Trap-filled-limit voltage of a GaN buffer

Model and conventions

The buffer under the drain of a lateral transistor in the off state is treated as a planar layer, 0 ≤ x ≤ H. Electrons enter at the cathode, x = 0, and leave at the anode, x = H. The voltage V > 0 is the drop across this layer. The elementary charge is q > 0 and the permittivity is ε = ε_r ε₀. With φ the electrostatic potential, F = dφ/dx is the magnitude of the field, which points toward the cathode. J is the magnitude of the current density, n the density of free electrons and n_t that of trapped electrons.

The premises are these:

(a) The state is steady and the temperature T is uniform. Electrons are the sole mobile carriers. They drift with a constant mobility μ; diffusion and pair generation are left out.

(b) The layer holds deep acceptors of uniform density N_t, neutral when empty and of charge −q when filled. They are empty before injection. There are no donors until Problem 6 adds them.

(c) The permittivity and any built-in polarisation are uniform, so the built-in polarisation adds no volume charge.

(d) The cathode supplies electrons without limit, which is expressed by F = 0 just inside the layer at x = 0.

Gauss's law, the drift law and the definition of the voltage then read

dF/dx = q(n + n_t)/ε,   (1)

J = qμnF, independent of x,   (2)

V = ∫₀ᴴ F dx.   (3)

Problem 1. The voltage that holds a full set of traps

Suppose that every trap is filled and leave the free electrons out of (1). Find the field profile, the voltage and the stored charge per unit area.

Solution. With n_t = N_t and F(0) = 0, equation (1) gives F = qN_t x/ε. The field rises linearly to its peak at the anode,

F₀ = qN_t H/ε.   (4)

The voltage (3) is the area of this triangle, F₀H/2. It is called the trap-filled-limit voltage:

V_TFL = qN_t H²/(2ε).   (5)

The stored charge per unit area has magnitude qN_t H = 2εV_TFL/H. This is twice the charge on a plate capacitor of thickness H at the same voltage, because the centroid of the trapped charge lies at a distance H/2 from the anode.

Problems 2 to 5 establish when both suppositions hold together and what the current does at this voltage.

Problem 2. How many free electrons it takes to fill the traps

Electrons are captured at a rate c_n n(N_t − n_t) per unit volume and emitted at a rate e_n n_t. Take c_n and e_n to be independent of field and electron density. Find the steady occupancy.

Solution. Equating the two rates and writing n₁ = e_n/c_n gives

n_t/N_t = n/(n + n₁).   (6)

Since n₁ is a constant, it can be evaluated in thermal equilibrium. Let the trap level lie a depth E_t below the conduction band edge E_c, with a degeneracy factor of one. For a nondegenerate band of effective density of states N_c and a Fermi level E_F, the free density is n = N_c exp[−(E_c − E_F)/kT], where k is Boltzmann's constant. The Fermi–Dirac occupancy of the trap is 1/{1 + exp[(E_c − E_t − E_F)/kT]}. This agrees with (6) if

n₁ = N_c exp(−E_t/kT).

The traps are half full at n = n₁ and nearly full for n ≫ n₁. Define

δ = n₁/N_t.

A trap is called deep here when δ ≪ 1. For such traps there is a range n₁ ≪ n ≪ N_t in which the traps are nearly full while the free electrons carry a small part of the charge.

Problem 3. The current far below and far above the limit

Find J(V) when the free electrons make up a fixed fraction s of the total charge. Identify s for nearly empty traps and for very strong injection.

Solution. Put n + n_t = n/s in (1) and eliminate n with (2):

F dF/dx = J/(sεμ).

With F(0) = 0 this gives F = [2Jx/(sεμ)]^(1/2). Equation (3) yields V = (2/3)[2J/(sεμ)]^(1/2) H^(3/2), and therefore

J = (9/8) sεμV²/H³.   (7)

For n ≪ n₁, equation (6) becomes n_t = n/δ, so s equals θ = δ/(1 + δ). For n ≫ N_t the trapped charge is a small part of the total and s = 1, which is the Mott–Gurney law.

On logarithmic axes these are two parallel lines of slope 2, separated in current by the factor 1/θ = 1 + N_t/n₁. The current has to climb from the lower line to the upper one.

Problem 4. The whole current–voltage curve

Solve (1), (2), (3) and (6) with both free and trapped charge retained.

Solution. Introduce the current scale J₀ = qμN_t F₀ and the scaled quantities

j = J/J₀,  v = V/V_TFL,  ξ = x/H,  w = N_t/n.

Equation (2) becomes F = F₀jw, so w = 0 at the cathode. Equation (6) becomes n_t/N_t = 1/(1 + δw). With b = 1 + δ, equation (1) is

j dw/dξ = 1/w + 1/(1 + δw) = (1 + bw)/[w(1 + δw)].

The right side is positive. Hence w grows along the layer, and n is smallest at the anode. Call the anode value W = N_t/n(H). Separating the variables gives

dξ = j w(1 + δw)/(1 + bw) dw.   (8)

The integral of dξ across the layer is 1, and (3) reads v = 2j ∫₀¹ w dξ. Therefore

j = 1/A,  v = 2B/A²,   (9)

where A is the integral of w(1 + δw)/(1 + bw) from 0 to W, and B is that of w²(1 + δw)/(1 + bw). The decomposition

(1 + δw)/(1 + bw) = δ/b + 1/[b(1 + bw)]

reduces both to elementary integrals:

A = δW²/(2b) + [bW − ln(1 + bW)]/b³,

B = δW³/(3b) + [(bW)²/2 − bW + ln(1 + bW)]/b⁴.   (10)

Each W gives one point of the curve. A increases with W, so the current rises as W falls.

For W ≪ 1 the integrals tend to A = W²/2 and B = W³/3. For deep traps and W ≫ 1/δ they tend to θ times these values. The ratio j/v² = A³/(4B²) thus tends to 9/32 and to 9θ/32. These are the two laws (7) in scaled form.

Problem 5. Where the steep rise lies

For deep traps, find the voltage in the window 1 ≪ W ≪ 1/δ, that is, n₁ ≪ n(H) ≪ N_t. Find also the share of the charge that is free.

Solution. In the window both δW and (ln W)/W are small. The quantity δ itself is the product of δW and 1/W and counts as second order. To first order, (10) gives

A ≈ W[1 + δW/2 − (ln W)/W],

B ≈ (W²/2)[1 + 2δW/3 − 2/W].

Insertion in (9) gives v ≈ 1 − δW/3 + 2(ln W − 1)/W. In the correction terms W may be replaced by 1/j, so

V/V_TFL ≈ 1 − δ/(3j) + 2j[ln(1/j) − 1],  for δ ≪ j ≪ 1.   (11)

The negative term comes from traps that are still empty, and the positive term from free electrons. Both are small throughout the window. The current therefore sweeps through the range δJ₀ ≪ J ≪ J₀ while the voltage stays close to V_TFL. This is the steep rise, and (5) gives its position. The mobility scales both δJ₀ and J₀, and the trap depth enters only the lower current δJ₀, but neither the mobility nor the depth appears in (5).

By Gauss's law the total number of electrons per unit area is εF(H)/q = N_t H jW. The number of free electrons per unit area is N_t H ∫₀¹ dξ/w. Evaluating this with (8) and dividing by the total gives the free share

η = δ/b + ln(1 + bW)/(b²W).   (12)

In the window η ≪ 1. The occupancy is lowest at the anode, where it is 1/(1 + δW), close to 1. Both suppositions of Problem 1 are thus met. The full traps fix the field profile, and by (2) the current then grows in proportion to a free density that adds little to the charge.

Problem 6. Residual donors

Add fully ionised donors of uniform density N_d < N_t. Write N_e = N_t − N_d and suppose n₁N_t ≪ N_e². Where does the steep rise lie now?

Solution. Before injection, neutrality requires n + n_t = N_d. By (6), n/n_t = n₁/(N_t − n_t), which is at most n₁/N_e and therefore small. The donor electrons sit in the traps, and a density N_e of traps is left empty.

Under injection, n + n_t in (1) is replaced by

n + n_t − N_d = N_e + n − N_t n₁/(n + n₁).

For n₁N_t/N_e ≪ n ≪ N_e the last two terms are small beside N_e. The field is then linear in x, and (2) gives n ≈ n(H)H/x. With n(H) in this range, the zone at the cathode where n exceeds N_e has a thickness of order Hn(H)/N_e, a small part of H. The integration of Problem 1 applies with N_e in place of N_t:

V_TFL = q(N_t − N_d)H²/(2ε).   (13)

A trap density inferred from the position of the steep rise is thus the density of traps that were empty before injection.

Problem 7. A ceiling set by the field

A design rule limits the field in the layer to F_max. How high can V_TFL be placed if the rule is to be met at that voltage?

Solution. The peak field at the limit is qN_e H/ε = 2V_TFL/H. Requiring it to be at most F_max gives

N_e ≤ εF_max/(qH),  V_TFL ≤ F_max H/2.   (14)

At fixed N_e the voltage V_TFL grows as H², whereas its ceiling grows as H. The ceiling is half the voltage that a uniform field F_max would support, because the profile is triangular.

Problem 8. An unintentionally doped GaN spacer

A GaN spacer has thickness H = 500 nm and is at T = 300 K. The current flows along the c axis, for which the static dielectric constant is ε_r = 10.4 (compiled value, Ioffe Institute). The remaining parameters are assumed, and the results belong to the model spacer that they define:

N_t = 10¹⁷ cm⁻³, E_t = 0.6 eV, N_c = 2 × 10¹⁸ cm⁻³, μ = 20 cm²/(V s).

(i) Find V_TFL and the peak field without donors.
(ii) Compute the curve and check that the steep rise lies at V_TFL.
(iii) Find the effect of an assumed residual donor density N_d = 2 × 10¹⁶ cm⁻³.
(iv) Apply an assumed field limit F_max = 3 MV/cm.

Solution. (i) Equations (5) and (4) give

V_TFL = 21.7 V,  F₀ = 0.870 MV/cm.

The full traps hold N_t H = 5.00 × 10¹² electrons per cm².

(ii) Problem 2 gives n₁ = 1.67 × 10⁸ cm⁻³ and δ = 1.67 × 10⁻⁹, so the traps are deep. The current scale is J₀ = 2.79 × 10⁵ A/cm². Equations (9) and (10) give these points:

log₁₀ W | trap occupancy at the anode | V (V) | J (A/cm²)
10 | 0.0566 | 3.03 | 2.99 × 10⁻⁶
9 | 0.3752 | 13.67 | 1.52 × 10⁻⁴
8 | 0.8572 | 20.59 | 0.00257
6 | 0.9983 | 21.74 | 0.279
4 | 1.0000 | 21.78 | 27.9
2 | 1.0000 | 23.45 | 2920

Solving (9) for v = 0.9 and v = 1.1, that is, for 19.6 V and 23.9 V, gives current densities of 0.00122 A/cm² and 4050 A/cm². The current rises by a factor of 3.3 × 10⁶, more than six decades. A square law would give a factor of 1.49 over the same interval.

Equations (9) and (10) trace the whole climb from one square law to the other, plotted here on logarithmic axes for the model spacer without donors (H = 500 nm, δ = 1.67 × 10⁻⁹). At low voltage the current follows (7) with s = θ, the law for nearly empty traps. It rises almost vertically at V_TFL = 21.7 V and then approaches the Mott–Gurney line, s = 1, from below.

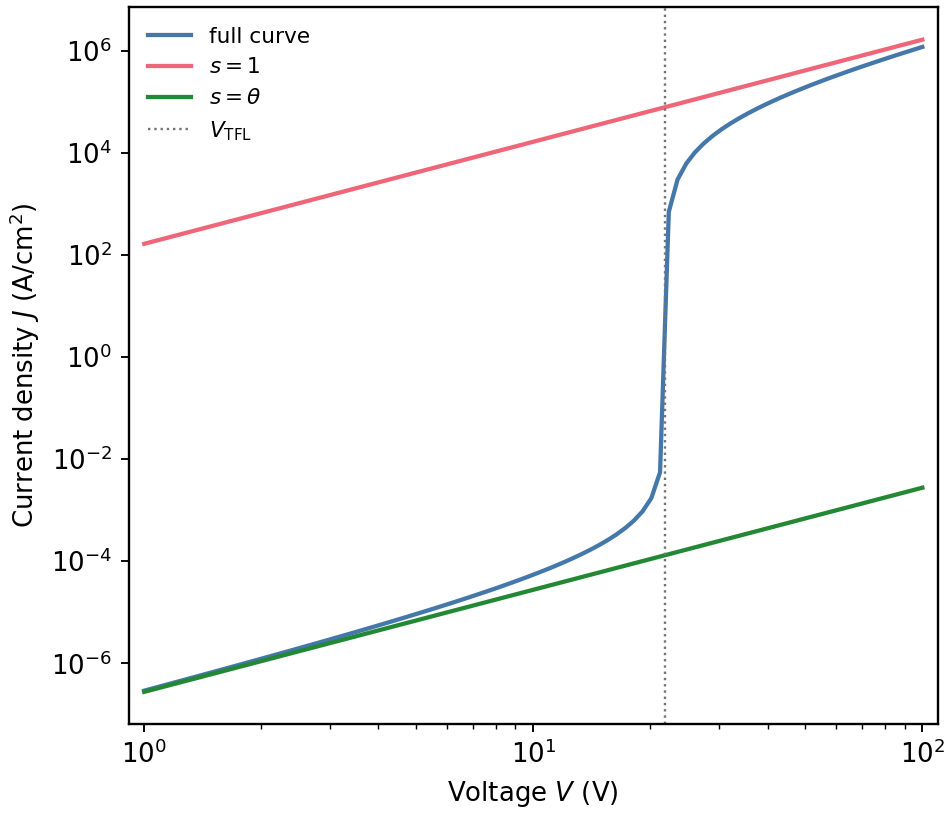

At V = V_TFL itself, J = 1.39 A/cm². The free share (12) is η = 6.1 × 10⁻⁵, and the fraction of traps still empty at the anode is 3.3 × 10⁻⁴. Both are below one part in a thousand, which confirms the suppositions behind (5) for this spacer.

(iii) The donors leave N_e = 8.00 × 10¹⁶ cm⁻³ of the traps empty. The ratio n₁N_t/N_e² is 2.6 × 10⁻⁹, so the condition of Problem 6 is met. Equation (13) lowers the trap-filled-limit voltage to 17.4 V. At this thickness, each volt of V_TFL corresponds to 4.60 × 10¹⁵ initially empty traps per cm³.

(iv) Equation (14) allows N_e up to 3.45 × 10¹⁷ cm⁻³ and V_TFL up to 75 V. The model spacer lies below these bounds with or without donors. Its steep current rise therefore sets in before the field limit is reached, near 21.7 V with initially empty acceptors and near 17.4 V with the residual donors.